# Intrinsic temperature and the onset of second breakdown: margin comments

**On what is claimed.** A uniformly doped n-type layer carries a current pulse and heats up. Its intrinsic temperature $T_i$ is defined by $n_i(T_i)=N$, where $n_i$ is the intrinsic carrier density and $N$ the net donor density. With Boltzmann statistics, $n_i^2=N_cN_v\,e^{-E_g/k_BT}$, where $N_c$ and $N_v$ are the effective densities of states. Taking the logarithm gives

$$T_i=\frac{E_g(T_i)}{k_B\ln\!\left[N_c(T_i)N_v(T_i)/N^2\right]} .$$

The unknown stands on both sides. The model below solves this equation in closed form, then shows where the resistance begins to fall and why the current then concentrates.

**On the smallest model.** Two effective levels replace the bands, and two identical cells in parallel replace the layer. The premises are:

- All donors are ionised, and the carriers are in equilibrium at the momentary temperature of their cell.
- $N_c$ and $N_v$ vary as $T^{3/2}$, and the gap is linear, $E_g=E_0-aT$.
- Electrons and holes have equal mobilities, assumed to vary as $T^{-3/2}$.
- Each cell is ohmic, with constant heat capacity $C$.

The model layer has $N=$ 10¹⁶ cm⁻³ and starts at $T_0=$ 300 K. Its gap at $T_0$ is that of germanium, 0.66 eV (compiled value, Wing 2021). Assumed are $a=$ 0.4 meV/K and, at $T_0$, $N_c=$ 10¹⁹ cm⁻³ and $N_v=$ 5 × 10¹⁸ cm⁻³. The temperatures found below are therefore those of the model. The linear gap extrapolates to $E_0=$ 0.780 eV.

**On solving for $T_i$.** Write $\tau=T/T_0$, $\theta=E_0/k_BT_0$ and $u=n_i/N$. The linear part of the gap contributes a constant factor, so that

$$u^2=A^2\tau^3e^{-\theta/\tau},\qquad A=\frac{\sqrt{N_c(T_0)N_v(T_0)}}{N}\,e^{a/2k_B}.$$

Since $u$ rises steadily from zero without bound, $u=1$ has one solution. Put $y=\theta/3\tau$ and take the cube root of $u^2=1$. The result is $y\,e^y=(\theta/3)A^{2/3}$, which the principal Lambert function $W$ inverts:

$$T_i=\frac{E_0}{3k_B\,W\!\left(\tfrac{\theta}{3}A^{2/3}\right)} .$$

The model gives $T_i=$ 473 K. The gap there is 0.591 eV, and inserting it with $N_c(T_i)$ and $N_v(T_i)$ into the general formula returns the same $T_i$.

**On "self-consistently".** Inserting the values at $T_0$ into the right-hand side gives 584 K, which is too high. Repeating the step gives 419 K, then 503 K: the passes fall alternately above and below the solution. The reason is the slope of the right-hand side with respect to $T$ at the solution,

$$-\frac{3+a/k_B}{\ln\!\left[N_c(T_i)N_v(T_i)/N^2\right]}= −0.527 .$$

Its negative sign makes a small error alternate, and its magnitude below one makes that error shrink.

**On "thermal carrier density equals doping".** The equality concerns $n_i$, not the actual electron density. Neutrality, $n-p=N$, and mass action, $np=n_i^2$, give

$$n=\frac N2\left(1+\sqrt{1+4u^2}\right),\qquad n+p=N\sqrt{1+4u^2}.$$

At $T_i$ the electron density is therefore $n=\tfrac{1+\sqrt5}{2}N$, the hole density is $p=\tfrac{\sqrt5-1}{2}N$, and their sum is $\sqrt5\,N$. For the model layer at $T_i$, $n/N_c=$ 8.17 × 10⁻⁴ and $p/N_v=$ 6.24 × 10⁻⁴, both much smaller than one, consistent with the Boltzmann premise.

**On where the resistance turns.** The conductance of a cell is proportional to mobility times $n+p$:

$$g\propto\tau^{-3/2}\sqrt{1+4u^2}.$$

Heating lowers the mobility and raises the carrier density. With $s=d\ln n_i/d\ln T=\tfrac32+\theta/2\tau$,

$$\frac{d\ln g}{d\ln T}=-\frac32+\frac{4u^2}{1+4u^2}\,s .$$

Setting this to zero gives $u^2=3\tau/4\theta$, or $\tau^2e^{-\theta/\tau}=3/(4\theta A^2)$. The left side of the last equation rises with $\tau$, so there is one turning point. The substitution $y=\theta/2\tau$ yields

$$T_m=\frac{E_0}{2k_B\,W\!\left(A\theta^{3/2}/\sqrt3\right)} .$$

Below $T_m$ the resistance rises with temperature, and above $T_m$ it falls. In the model $T_m=$ 410 K, where $n_i/N=$ 0.184. The resistance thus starts to fall 63.2 K below $T_i$. At a constant total current the voltage peaks at $T_m$, and at $T_i$ it is down to 0.591 of that peak.

**On why falling resistance favours filaments.** The two cells share one voltage $V(t)$. Neglect heat flow during the pulse, so that each cell obeys $C\,dT/dt=g(T)\,V^2$. Let one cell be hotter by a small $\delta$. To first order,

$$C\frac{d\delta}{dt}=g'(T)\,V^2\,\delta .$$

Dividing by the equation for $T$ removes $V$, $C$ and time:

$$\frac{d\ln\delta}{dT}=\frac{d\ln g}{dT}\quad\Longrightarrow\quad \frac{\delta(T)}{\delta(T_0)}=\frac{g(T)}{g(T_0)} .$$

The temperature lead follows the conductance, whatever the shape of the pulse. It shrinks to 0.667 of its initial value at $T_m$, then grows to 1.13 of that value at $T_i$. By $T_i$ the early levelling has been more than undone.

Dividing the equation for $\delta$ by that for $T$ gave $\delta(T)/\delta(T_0)=g(T)/g(T_0)$, which is plotted here against temperature for the model layer without heat flow, with $N=$ 10¹⁶ cm⁻³ and $T_0=$ 300 K. The lead shrinks up to $T_m$, then grows ever more steeply and passes its initial value before $T_i$ is reached.

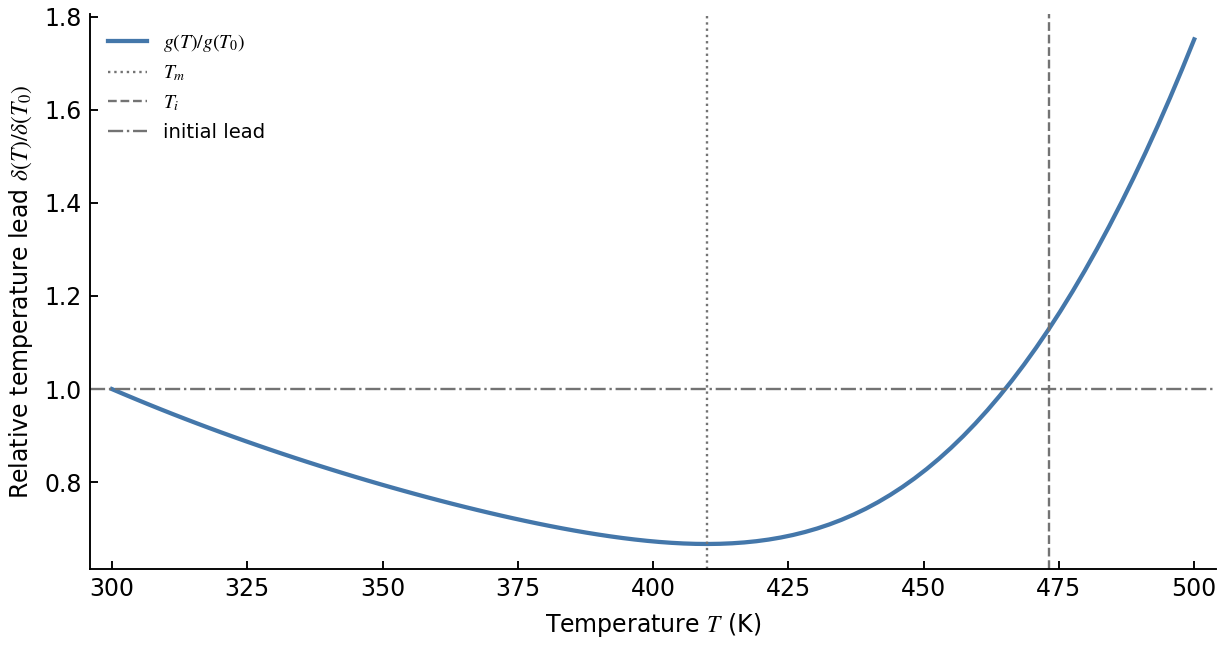

The current follows the same sign. Relative to the mean cell current, the hotter cell carries an excess $(d\ln g/dT)\,\delta$ over the cooler one. This is negative below $T_m$ and positive above it. At $T_i$ it amounts to 1.55 percent per kelvin of lead. Two cells suffice to show the start of a filament: the hotter path draws more current, and its lead grows.

**On heat flow.** Let each cell lose heat to a sink through a thermal conductance $G$, and let a thermal conductance $\kappa$ join the cells. The lead then obeys

$$C\frac{d\delta}{dt}=\left(g'V^2-G-2\kappa\right)\delta .$$

Falling resistance, $g'>0$, is necessary for growth. With heat flow it is not sufficient: the electrical term must also exceed $G+2\kappa$.

**On the general statement.** For a mobility varying as $T^{-m}$, with the other premises kept, the slope at $u=1$ is

$$\left.\frac{d\ln g}{d\ln T}\right|_{T_i}=\frac45\,s(T_i)-m .$$

The resistance is therefore already falling at $T_i$ if $m<\tfrac45 s(T_i)$, a bound of 8.85 for the model layer. The assumed $m=\tfrac32$ satisfies it. So $T_i$ marks a temperature at which thermal carriers control the conductance and a hot path is favoured, while the change of sign itself occurs at $T_m$. Without heat flow, the small lead grows from $T_m$ onward; with heat flow, its growth also depends on the power and the cooling.